# Mean voltage of a noisy Josephson junction from the Brinkman hierarchy

## Problem

In the resistively and capacitively shunted junction (RCSJ) model, a supercurrent $I_c\sin\varphi$, a resistor $R$ and a capacitor $C$ lie in parallel. Take a model junction with the assumed parameters $I_c=$ 100 nA and $R=$ 100 Ω, and with three assumed capacitances, $C=$ 0.4, 1 and 3 pF. It is held at $T=$ 2 K and biased with a constant current $I=$ 30 nA.

Treat the phase $\varphi$ as a classical variable. The voltage is $V=(\hbar/2e)\dot\varphi$, with $e$ the elementary charge. The resistor supplies a Gaussian noise current of zero mean with

$$\langle I_N(t)I_N(t')\rangle=\frac{2k_BT}{R}\,\delta(t-t').$$

Find the stationary mean voltage and mean supercurrent for each capacitance, and compare them with the limit $C\to0$. At each **Predict**, write down your answer before you read on.

## Step 1. From the circuit to a Brownian particle

Current conservation gives

$$C\dot V+\frac VR+I_c\sin\varphi=I+I_N .$$

**Predict.** If $\varphi$ is a position, which circuit element supplies the mass?

The capacitor does, because it multiplies $\ddot\varphi$. Multiplying the equation by $\hbar/2e$ gives

$$m\ddot\varphi=-m\gamma\dot\varphi-U'(\varphi)+\xi(t),\qquad U=-E_J(\cos\varphi+s\varphi),$$

where

$$m=\left(\frac{\hbar}{2e}\right)^2C,\qquad \gamma=\frac1{RC},\qquad E_J=\frac{\hbar I_c}{2e},\qquad s=\frac I{I_c}.$$

The random force $\xi=(\hbar/2e)I_N$ has the correlation $2m\gamma k_BT\,\delta(t-t')$. Define the thermal velocity, the reduced temperature and the McCumber parameter by

$$v_{th}=\sqrt{\frac{k_BT}{m}},\qquad \theta=\frac{k_BT}{E_J},\qquad \beta_c=\frac{2eI_cR^2C}{\hbar}.$$

The data give $E_J=$ 3.29 × 10⁻²³ J, $\theta=$ 0.839 and $s=$ 0.30. For the middle capacitance, $m=$ 1.08 × 10⁻⁴³ J s², $\gamma=$ 1.00 × 10¹⁰ s⁻¹, $v_{th}=$ 1.60 × 10¹⁰ s⁻¹ and $\beta_c=$ 3.04. The velocity has the unit s⁻¹ because the phase is dimensionless.

In terms of $u=\dot\varphi/v_{th}$ the voltage is $V=u\sqrt{k_BT/C}$. The probability density $W(\varphi,u,t)$ obeys the Fokker–Planck equation of this Langevin equation, the Klein–Kramers equation:

$$\partial_tW=-v_{th}u\,\partial_\varphi W+\frac{U'}{mv_{th}}\,\partial_uW+\gamma\,\partial_u(u+\partial_u)W. \tag{1}$$

Since $U'$ is periodic, we count $\varphi$ modulo $2\pi$ and take $W$ periodic and normalised over one period.

## Step 2. Expand in the velocity

Let $\psi_n$ be the orthonormal Hermite functions whose lowest member satisfies $\psi_0^2=e^{-u^2/2}/\sqrt{2\pi}$. Write

$$W=\psi_0\sum_{n=0}^\infty c_n(\varphi,t)\,\psi_n=\sum_{n=0}^\infty c_nf_n,\qquad f_n=\psi_0\psi_n=\frac{(-1)^n}{\sqrt{n!}}\frac{d^nf_0}{du^n},$$

where $f_0=\psi_0^2$ and the last form is the Rodrigues formula. One more derivative of that formula gives the first relation below. Differentiating $uf_0=-\partial_uf_0$ a total of $n$ times gives the second:

$$\partial_uf_n=-\sqrt{n+1}\,f_{n+1},\qquad uf_n=\sqrt{n+1}\,f_{n+1}+\sqrt n\,f_{n-1}.$$

**Predict.** Which values of $n$ does each of the three terms on the right of (1) connect?

The streaming term contains $u$, so it raises and lowers $n$ by one. The force term contains $\partial_u$, so it raises $n$ by one. For the damping term, add the two relations to get $(u+\partial_u)f_n=\sqrt n\,f_{n-1}$. Then $\partial_u(u+\partial_u)f_n=-nf_n$, and $n$ is unchanged.

Collecting the coefficient of $f_n$ gives the **Brinkman hierarchy**,

$$\partial_tc_n=-n\gamma c_n-\sqrt{n+1}\,Dc_{n+1}-\sqrt n\,\hat Dc_{n-1}, \tag{2}$$

$$D=v_{th}\partial_\varphi,\qquad \hat D=v_{th}\partial_\varphi+\frac{U'}{mv_{th}},$$

with $c_{-1}=0$. It is tridiagonal in $n$, and $\gamma$, $D$ and $\hat D$ all have the unit s⁻¹.

## Step 3. Locate the voltage

**Predict.** Which coefficient carries the mean voltage, and how does it depend on $\varphi$ in the stationary state?

Integration by parts gives $\int f_n\,du=\delta_{n0}$ and $\int uf_n\,du=\delta_{n1}$. Thus $c_0$ is the phase density and $v_{th}c_1$ is the probability current. For $n=0$, equation (2) is the continuity equation $\partial_tc_0=-v_{th}\partial_\varphi c_1$. In the stationary state $c_1$ is therefore a constant $j$, and

$$\langle V\rangle=2\pi j\sqrt{k_BT/C}. \tag{3}$$

To find $j$, set $\partial_tc_n=0$ in (2) and divide by $v_{th}$:

$$ng\,c_n+\sqrt{n+1}\,Ac_{n+1}+\sqrt n\,Bc_{n-1}=0, \tag{4}$$

$$A=\partial_\varphi,\qquad B=\partial_\varphi+\frac{\sin\varphi-s}{\theta},\qquad g=\frac{\gamma}{v_{th}}=\frac1{\sqrt{\beta_c\theta}}.$$

Now expand each $c_n$ in the real, orthogonal, periodic functions $h_p=\cos p\varphi+\sin p\varphi$, keeping $-P\le p\le P$. They satisfy

$$\partial_\varphi h_p=p\,h_{-p},\qquad \sin\varphi\;h_p=\tfrac12(h_{1-p}-h_{-1-p}).$$

Each $c_n$ becomes a vector $\mathbf c_n$, and the operators become matrices:

$$A_{qp}=p\,\delta_{q+p,0},\qquad B_{qp}=A_{qp}+\frac{\delta_{q+p,1}-\delta_{q+p,-1}}{2\theta}-\frac s\theta\,\delta_{qp}.$$

## Step 4. Solve from the top down

Close the hierarchy by setting $\mathbf c_{N+1}=0$. The top equation reads $Ng\,\mathbf c_N+\sqrt N\,B\mathbf c_{N-1}=0$.

**Predict.** Suppose that level $n+1$ has been reduced to $K_{n+1}\mathbf c_{n+1}+\sqrt{n+1}\,B\mathbf c_n=0$. What matrix $K_n$ does level $n$ acquire?

Provided that the inverse exists, substitute $\mathbf c_{n+1}=-\sqrt{n+1}\,K_{n+1}^{-1}B\mathbf c_n$ into (4). The result is $K_n\mathbf c_n+\sqrt n\,B\mathbf c_{n-1}=0$, with

$$K_n=ng\,\mathbb 1-(n+1)\,AK_{n+1}^{-1}B,\qquad K_N=Ng\,\mathbb 1. \tag{5}$$

The order of the factors matters because $A$ and $B$ do not commute. Repeated substitution produces the matrix continued fraction

$$K_1=g\,\mathbb 1-2A\Big[2g\,\mathbb 1-3A\big[3g\,\mathbb 1-\cdots\big]^{-1}B\Big]^{-1}B .$$

Since $h_0=1$, the constant $c_1$ is the vector $j\,\mathbf e_0$, where $\mathbf e_0$ is the unit vector for $p=0$. For invertible $B$, level $n=1$ then gives $\mathbf c_0=-jB^{-1}K_1\mathbf e_0$. Normalisation requires the $p=0$ component of $\mathbf c_0$ to equal $1/2\pi$. This fixes $j$, and (3) becomes

$$\boxed{\;\langle V\rangle=\frac1Z\sqrt{\frac{k_BT}{C}},\qquad Z=-\big(B^{-1}K_1\big)_{00}\;} \tag{6}$$

The subscript denotes the central element, $q=p=0$. The number $Z$ is dimensionless, and $\sqrt{k_BT/C}$ has the unit $\sqrt{\mathrm{J/F}}=\mathrm V$.

## Step 5. The limit of small capacitance

**Predict.** What is left of the continued fraction as $C\to0$?

In this limit $g\to\infty$. At fixed $N$ and $P$, equation (5) gives $K_1/g\to\mathbb 1$, which is the same as closing at $N=1$. Level $n=1$ is then the first-order equation $Bc_0=-gj$.

Multiply it by $e^{U/k_BT}$ and integrate from $\varphi$ to $\varphi+2\pi$, using the periodicity of $c_0$:

$$c_0(\varphi)\big(1-e^{-2\pi s/\theta}\big)=gj\int_0^{2\pi}e^{[U(\varphi+y)-U(\varphi)]/k_BT}\,dy .$$

The exponent equals $[2\sin(y/2)\sin(\varphi+y/2)-sy]/\theta$. Integrating over $\varphi$ produces the modified Bessel function $\mathcal I_0$. With (3) and the identity $\sqrt{k_BT/C}=g\theta I_cR$, the overdamped voltage is

$$V_{od}=\frac{\theta I_cR\,\big(1-e^{-2\pi s/\theta}\big)}{\displaystyle\int_0^{2\pi}e^{-sy/\theta}\,\mathcal I_0\!\left(\frac{2}{\theta}\sin\frac y2\right)dy}. \tag{7}$$

Here $I_cR=$ 10.0 µV and the integral is 4.54, so $V_{od}=$ 1.65 µV. Equation (6) with $N=1$ and $P=7$ also gives 1.65 µV.

## Step 6. Evaluate at finite capacitance

In the stationary state $\langle\dot V\rangle=0$, so the average of the circuit equation gives the mean supercurrent,

$$I_c\langle\sin\varphi\rangle=I-\frac{\langle V\rangle}{R}.$$

**Predict.** The capacitor carries no mean current. Can it still change $\langle V\rangle$?

Run (5) down from $N=20$ with $P=7$, that is, with $15\times15$ matrices. For the middle capacitance, $g=$ 0.626 and $Z=$ 4.88. Dividing $\sqrt{k_BT/C}=$ 5.25 µV by $Z$ gives $\langle V\rangle=$ 1.08 µV. The resistor carries 10.8 nA, which leaves 19.2 nA for the supercurrent. The same steps give the other rows.

| $C$ (pF) | $\beta_c$ | $g$ | $\sqrt{k_BT/C}$ (µV) | $Z$ | $\langle V\rangle$ (µV) | $I_c\langle\sin\varphi\rangle$ (nA) |
|---|---|---|---|---|---|---|
| $\to0$ | $\to0$ | $\to\infty$ | $\to\infty$ | $\to\infty$ | 1.65 | 13.5 |
| 0.4 | 1.22 | 0.990 | 8.31 | 6.72 | 1.24 | 17.6 |
| 1 | 3.04 | 0.626 | 5.25 | 4.88 | 1.08 | 19.2 |
| 3 | 9.12 | 0.362 | 3.03 | 3.07 | 0.987 | 20.1 |

To check the truncation, repeat the most weakly damped case with $N=25$ and $P=9$. The voltage becomes 0.987 µV, a relative change of 0.035 %.

The capacitance does change the mean voltage. It enters (4) through $g$, reshapes the phase density $c_0$, and so alters how the bias divides between supercurrent and resistor. For this model junction, at this bias and temperature, all three capacitances give a voltage below $V_{od}$, which in turn lies below the ohmic value $IR=$ 3.00 µV.

The capacitance $C$ varies along the logarithmic axis of the plot, which shows the mean voltage (6) for the same $I_c$ and $R$ at $I=$ 30 nA and $T=$ 2 K. For $\beta_c\ll1$ the curve approaches the overdamped value $V_{od}=$ 1.65 µV of (7). It already lies well below this limit at $\beta_c=1$, where $C=$ 0.33 pF, and reaches 0.987 µV at 3 pF.

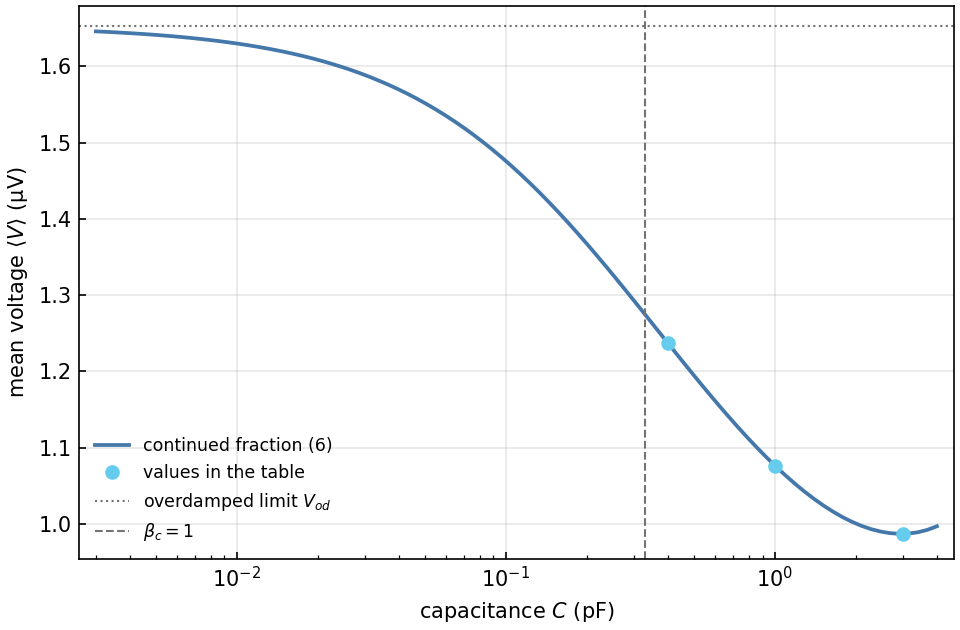

